## Premises and conventions

**Motion.** A particle moves along $x$ without inertia in the potential energy $U(x)$, coupled to baths at the imposed temperature $T(x)>0$. Its mobility $\mu$ (velocity per force) does not depend on $x$. The equation of motion, read in the Itô sense, is

$$dx=-\mu U'(x)\,dt+\sqrt{2\mu k_BT(x)}\,dW ,\qquad \langle dW\rangle=0,\quad \langle dW^2\rangle=dt .$$

**Periodicity and load.** Write $U(x)=V(x)+fx$, where $V$ and $T$ have period $L$. The load $f>0$ exerts the force $-f$, towards negative $x$. Thus $U'$ is periodic even though $U$ need not be.

**Density.** $p(x)$ is the stationary probability density of the position folded back into one period:

$$p(x+L)=p(x),\qquad \int_0^L p\,dx=1 .$$

**Steps in $T$ and $U'$.** The coefficients are first taken smooth. Bounded jumps are defined as limits of narrow ramps.

## 1. From the noise to the flux

Take a smooth periodic test function $h(x)$. Itô's formula gives

$$dh=h'\,dx+\tfrac12h''\,(dx)^2 ,\qquad (dx)^2\to 2\mu k_BT\,dt .$$

The average of the noise term vanishes, because in the Itô convention its prefactor is independent of $dW$. Hence

$$\frac{d}{dt}\langle h\rangle=\int_0^L\left[-\mu U'h'+\mu k_BT\,h''\right]p\,dx .$$

Integrate the second term by parts once. The boundary terms cancel by periodicity:

$$\frac{d}{dt}\langle h\rangle=\int_0^L h'\left[-\mu U'p-\mu\frac{d}{dx}(k_BTp)\right]dx .$$

Probability conservation, $\partial_tp=-\partial_xj$, gives $d\langle h\rangle/dt=\int_0^L h'j\,dx$ after one integration by parts. The flux is therefore identified as

$$\boxed{\,j=-\mu U'p-\mu\frac{d}{dx}\left(k_BTp\right)\,}$$

The temperature stands inside the derivative. In a stationary state $\partial_tp=0$, so $j(x)=J$ is a constant. With $p$ normalised on one period, $J$ has the unit of a rate: it is the net number of passages per unit time through a fixed point of the folded coordinate.

## 2. Velocity from the flux

The noise does not contribute to the mean displacement of the unfolded coordinate, so

$$v=\frac{d\langle x\rangle}{dt}=-\mu\int_0^LU'p\,dx .$$

Integrate the flux law over one period:

$$JL=-\mu\int_0^LU'p\,dx-\mu\Big[k_BTp\Big]_0^L .$$

The bracket vanishes, since $T$ and $p$ are periodic. Comparison gives

$$v=JL .$$

## 3. Integrating factor

Define

$$g(x)=k_BT(x)\,p(x),\qquad \Phi(x)=\int_0^x\frac{U'(y)}{k_BT(y)}\,dy .$$

Then $U'p=\Phi'g$, and the flux law becomes

$$J=-\mu\left(\Phi'g+g'\right)=-\mu e^{-\Phi}\frac{d}{dx}\left(e^{\Phi}g\right).$$

Equivalently,

$$\frac{d}{dx}\left(e^{\Phi}g\right)=-\frac{J}{\mu}\,e^{\Phi}. \tag{1}$$

The integrand of $\Phi$ is periodic, which gives

$$\Phi(x+L)=\Phi(x)+\Phi(L). \tag{2}$$

So $\Phi$ itself is periodic if $\Phi(L)=0$, and otherwise gains $\Phi(L)$ in each period.

## 4. Periodic solution

Integrate (1) from $x$ to $x+L$. Using (2) and $g(x+L)=g(x)$, the left side is

$$e^{\Phi(x+L)}g(x+L)-e^{\Phi(x)}g(x)=e^{\Phi(x)}g(x)\left[e^{\Phi(L)}-1\right].$$

Hence

$$g(x)\left[1-e^{\Phi(L)}\right]=\frac{J}{\mu}\,e^{-\Phi(x)}\int_x^{x+L}e^{\Phi(y)}\,dy . \tag{3}$$

**Case $\Phi(L)\neq0$.** Division gives $g$. It does solve (1), because

$$\frac{d}{dx}\int_x^{x+L}e^{\Phi}\,dy=e^{\Phi(x+L)}-e^{\Phi(x)}=-e^{\Phi(x)}\left[1-e^{\Phi(L)}\right].$$

It is also periodic: shifting $x$ by $L$ multiplies the integral by $e^{\Phi(L)}$ and the prefactor by $e^{-\Phi(L)}$.

Now impose $\int_0^Lg/(k_BT)\,dx=1$:

$$\boxed{\,J=\frac{\mu\left[1-e^{\Phi(L)}\right]}{\displaystyle\int_0^L\frac{dx}{k_BT(x)}\,e^{-\Phi(x)}\int_x^{x+L}e^{\Phi(y)}\,dy}\,,\qquad v=JL\,} \tag{4}$$

**Case $\Phi(L)=0$.** The left side of (3) is zero while the integral on the right is positive, so $J=0$. Equation (1) then gives $g=Ce^{-\Phi}$, with $C$ fixed by normalisation. Formula (4) covers this case too.

**Sign.** The denominator of (4) is positive, so $J$ has the sign of $-\Phi(L)$. By (3), $p$ is then positive everywhere, as a density must be.

**Jumps.** In (4) the temperature and the slope enter through integrals of bounded functions. By dominated convergence the narrow-ramp limit may be taken there. The function $g$ stays continuous by (1), so at a temperature step $p$ jumps in inverse proportion to $T$.

**Check on free drift.** Let $V=0$ and $T$ be uniform, so that $\Phi=ax$ with $a=f/(k_BT)$. The inner integral is $e^{ax}(e^{aL}-1)/a$, and the denominator is $L(e^{aL}-1)/(ak_BT)$. Formula (4) gives $J=-\mu f/L$, hence $v=-\mu f$, the drift under the force $-f$.

## 5. When the motor runs, and where it stalls

Separate the load from the periodic part:

$$\Phi(L)=\int_0^L\frac{V'}{k_BT}\,dx+f\int_0^L\frac{dx}{k_BT}.$$

The stall condition $\Phi(L)=0$ yields

$$f_{\rm st}=-\frac{\displaystyle\int_0^LV'(x)\,T(x)^{-1}dx}{\displaystyle\int_0^LT(x)^{-1}dx}. \tag{5}$$

Since $\Phi(L)$ increases with $f$, the velocity is positive for $f<f_{\rm st}$ and negative for $f>f_{\rm st}$.

- If $T$ is uniform, the numerator is proportional to $V(L)-V(0)=0$. There is no current without load.
- If $T$ depends on position through $V$ alone, $T=\theta(V)$ with $\theta$ continuous, the numerator is the integral of $dV/\theta(V)$ from $V(0)$ to $V(L)=V(0)$. It vanishes as well.
- A current at $f=0$ thus requires that rising and falling parts of $V$ be weighted differently by $1/T$.

## 6. Sawtooth with two temperatures

Let $V$ rise linearly by $\Delta U>0$ over $0<x<L/2$, where $T=T_h$, and fall linearly by $\Delta U$ over $L/2<x<L$, where $T=T_c<T_h$. Define

$$\alpha=\frac{\Delta U+fL/2}{k_BT_h},\qquad \beta=\frac{\Delta U-fL/2}{k_BT_c},$$

and take $|f|<2\Delta U/L$, so that $\alpha,\beta>0$. With $s=x/L$,

$$\Phi=\begin{cases}2\alpha s,&0\le s\le\frac12\\ \alpha-2\beta\left(s-\frac12\right),&\frac12\le s\le1\end{cases}\qquad \Phi(L)=\alpha-\beta .$$

**Hot half.** For $0<s<\frac12$ the inner integral runs over the rest of the hot half, the whole cold half, and the start of the next hot half. The last part carries the factor $e^{\alpha-\beta}$ from (2). Divided by $L$, the integral is

$$\frac{e^\alpha-e^{2\alpha s}}{2\alpha}+\frac{e^\alpha(1-e^{-\beta})}{2\beta}+e^{\alpha-\beta}\,\frac{e^{2\alpha s}-1}{2\alpha}.$$

Multiply by $e^{-2\alpha s}$ and integrate over $0<s<\frac12$, using $\int_0^{1/2}e^{-2\alpha s}ds=(1-e^{-\alpha})/(2\alpha)$. The result is $S_h/4$, with

$$S_h=\frac{e^\alpha-1-\alpha}{\alpha^2}+e^{\alpha-\beta}\,\frac{\alpha-1+e^{-\alpha}}{\alpha^2}+\frac{(e^\alpha-1)(1-e^{-\beta})}{\alpha\beta}.$$

**Cold half.** Put $s=\frac12+u$ with $0<u<\frac12$. The inner integral divided by $L$ is

$$e^\alpha\frac{e^{-2\beta u}-e^{-\beta}}{2\beta}+e^{\alpha-\beta}\,\frac{e^\alpha-1}{2\alpha}+e^{\alpha-\beta}e^\alpha\,\frac{1-e^{-2\beta u}}{2\beta}.$$

Multiply by $e^{-\alpha+2\beta u}$ and integrate, using $\int_0^{1/2}e^{2\beta u}du=(e^\beta-1)/(2\beta)$. The result is $S_c/4$, with

$$S_c=\frac{\beta-1+e^{-\beta}}{\beta^2}+e^{\alpha-\beta}\,\frac{e^\beta-1-\beta}{\beta^2}+\frac{(e^\alpha-1)(1-e^{-\beta})}{\alpha\beta}.$$

**Current.** The two halves enter the denominator of (4) with weights $1/(k_BT_h)$ and $1/(k_BT_c)$, and the two length integrations give $L^2$:

$$\boxed{\,J=\frac{4\mu}{L^2}\;\frac{1-e^{\alpha-\beta}}{\dfrac{S_h}{k_BT_h}+\dfrac{S_c}{k_BT_c}}\,} \tag{6}$$

Without load, $\alpha-\beta=-(\Delta U/k_B)(1/T_c-1/T_h)<0$, so $J>0$. The particle climbs the hot slope and descends the cold one.

**Stall.** Setting $\alpha=\beta$ gives

$$f_{\rm st}=\frac{2\Delta U}{L}\,\frac{T_h-T_c}{T_h+T_c}. \tag{7}$$

This lies below $2\Delta U/L$, inside the range assumed for $f$.

**Occupation.** Let $P_h$ and $P_c=1-P_h$ be the probabilities of the two halves. Integrating (3) over the hot half gives

$$P_h=\frac{S_h/(k_BT_h)}{S_h/(k_BT_h)+S_c/(k_BT_c)} .$$

At $f=0$ the force is $-2\Delta U/L$ in the hot half and $+2\Delta U/L$ in the cold half. The velocity integral $v=-\mu\int_0^LU'p\,dx$ then yields

$$v=\frac{2\mu\Delta U}{L}\,(P_c-P_h). \tag{8}$$

A positive velocity therefore means that the cold half is occupied more than the hot half.

## 7. Linear response

Write $T_h=\bar T(1+\tau/2)$ and $T_c=\bar T(1-\tau/2)$, so that

$$\bar T=\frac{T_h+T_c}{2},\qquad \tau=\frac{T_h-T_c}{\bar T},\qquad b=\frac{\Delta U}{k_B\bar T}.$$

To first order in $\tau$ and $f$,

$$\Phi(L)=\alpha-\beta\simeq-b\tau+\frac{fL}{k_B\bar T}.$$

The numerator of (4) is $-\mu\Phi(L)$ to this order. It is already small, so the denominator is needed at $\tau=f=0$. There $\Phi$ is periodic, the inner integral does not depend on $x$, and the double integral factorises:

$$\frac{L^2}{k_B\bar T}\,\frac{1-e^{-b}}{b}\,\frac{e^b-1}{b}
=\frac{L^2}{k_B\bar T}\left[\frac{\sinh(b/2)}{b/2}\right]^2 .$$

Therefore

$$v\simeq\frac{\mu k_B\bar T}{L}\left[\frac{b/2}{\sinh(b/2)}\right]^2\left(b\tau-\frac{fL}{k_B\bar T}\right). \tag{9}$$

The bracket squared is the factor by which the barriers reduce the response to a small force. The temperature difference acts like an extra force $\Delta U\,\tau/L$. This equals the stall force (7), because $2(T_h-T_c)/(T_h+T_c)=\tau$.

**Best barrier.** At $f=0$ and fixed $\mu,\bar T,L,\tau$, the velocity (9) is proportional to $b^3/\sinh^2(b/2)$. Setting its logarithmic derivative to zero gives

$$\frac3b-\coth\frac b2=0\quad\Longleftrightarrow\quad b=3\tanh\frac b2 .$$

The right side is concave for $b>0$, starts with slope $3/2$, and is bounded. It crosses the line $b$ once, at $b=$ 2.58. The velocity (9) vanishes for $b\to0$ and for $b\to\infty$, so this point is its maximum. A low barrier rectifies weakly; a high one blocks the passage.

The best barrier follows from the linear response (9) at $f=0$, which is plotted against $b$ together with the full result $v=JL$ from (6) for $\tau=1$ and $\tau=3/2$, all in units of $\mu k_B\bar T\tau/L$. The full curves also rise to a single maximum, close to the marked $b=$ 2.58. Compared with linear response, they are lower around this maximum and higher at the high-barrier end.

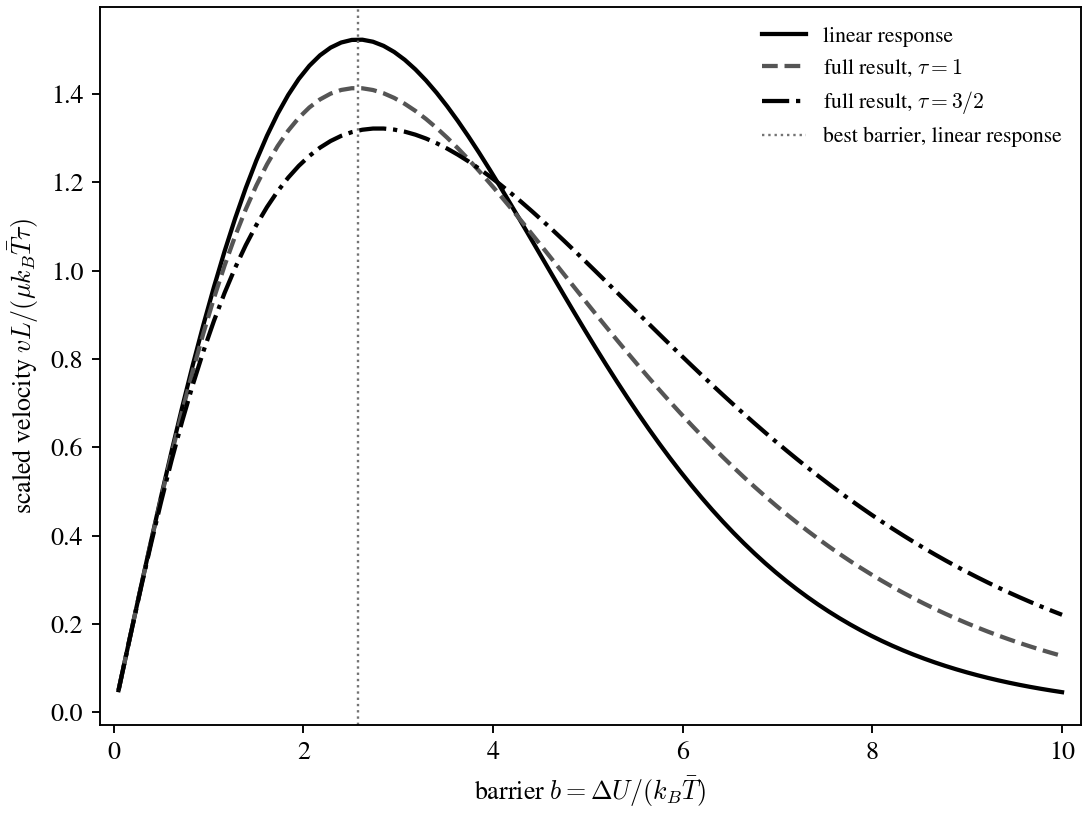

## 8. Potential-energy ledger

Count the energy exchanged with the baths through motion along the potential, leaving out kinetic energy carried across the temperature steps. In a stationary state the rates of intake from the hot baths and release to the cold baths are

$$q_h=J\int_0^{L/2}U'dx=J\left(\Delta U+\frac{fL}{2}\right),\qquad
q_c=-J\int_{L/2}^{L}U'dx=J\left(\Delta U-\frac{fL}{2}\right).$$

Their difference, $q_h-q_c=JfL=fv$, is the power delivered against the load. The associated rate of entropy change of the baths is

$$\frac{q_c}{T_c}-\frac{q_h}{T_h}=k_BJ(\beta-\alpha)=-k_BJ\,\Phi(L)\ge0 ,$$

where the sign follows from (4). For $0<f<f_{\rm st}$ the ratio of power to intake is

$$\eta=\frac{fL}{\Delta U+fL/2}.$$

It increases with $f$. At stall, $\alpha=\beta$ implies $(\Delta U-fL/2)/(\Delta U+fL/2)=T_c/T_h$, so $\eta\to1-T_c/T_h$. The power itself vanishes there with $J$. This bound belongs to the ledger as defined, which omits the kinetic contribution.

## 9. Numerical illustration: electron in a semiconductor channel

**Model.** Consider independent, nondegenerate electrons in a model doped semiconductor channel. The potential energy $U$ of an electron is a prescribed sawtooth, and each electron obeys the premises above. The uphill halves are held at $T_h$ and the downhill halves at $T_c=$ 300 K, with $T_h/T_c=$ 1.2, so $T_h=$ 360 K.

Assumed parameters:

| Quantity | Value |
|---|---|
| period $L$ | 1000 nm |
| barrier $\Delta U$ | 0.1 eV |
| electrical mobility $\mu_e$ | 500 cm²/(V s) |

The mobility per force is $\mu=\mu_e/e$, with $e>0$ the elementary charge.

**No load.** The exponents are $\alpha=$ 3.223 and $\beta=$ 3.868, so

$\Phi(L)=\alpha-\beta=$ −0.645.

The sums are $S_h=$ 4.019 and $S_c=$ 3.594. Formula (6) gives

- $J=$ 3.54 × 10⁸ s⁻¹,
- $v=JL=$ 354 m/s, directed up the hot slope.

The hot half holds the probability $P_h=$ 0.4823, less than one half, as (8) requires for $v>0$.

**Linear response.** Here $\bar T=$ 330 K, $\tau=$ 0.182 and $b=$ 3.52. Equation (9) gives $v\simeq$ 355 m/s, which differs from the full result by 0.23 percent.

**Stall.** Equation (7) gives $f_{\rm st}/e=$ 182 V/cm. The work against this load over one period is $f_{\rm st}L=$ 18.2 meV. The ledger ratio approaches $1-T_c/T_h=$ 0.167 as the load approaches stall.

For this model, the hot-uphill, cold-downhill arrangement thus drives an unloaded electron at 354 m/s towards positive $x$, and a uniform opposing force of 182 eV/cm brings its mean motion to rest.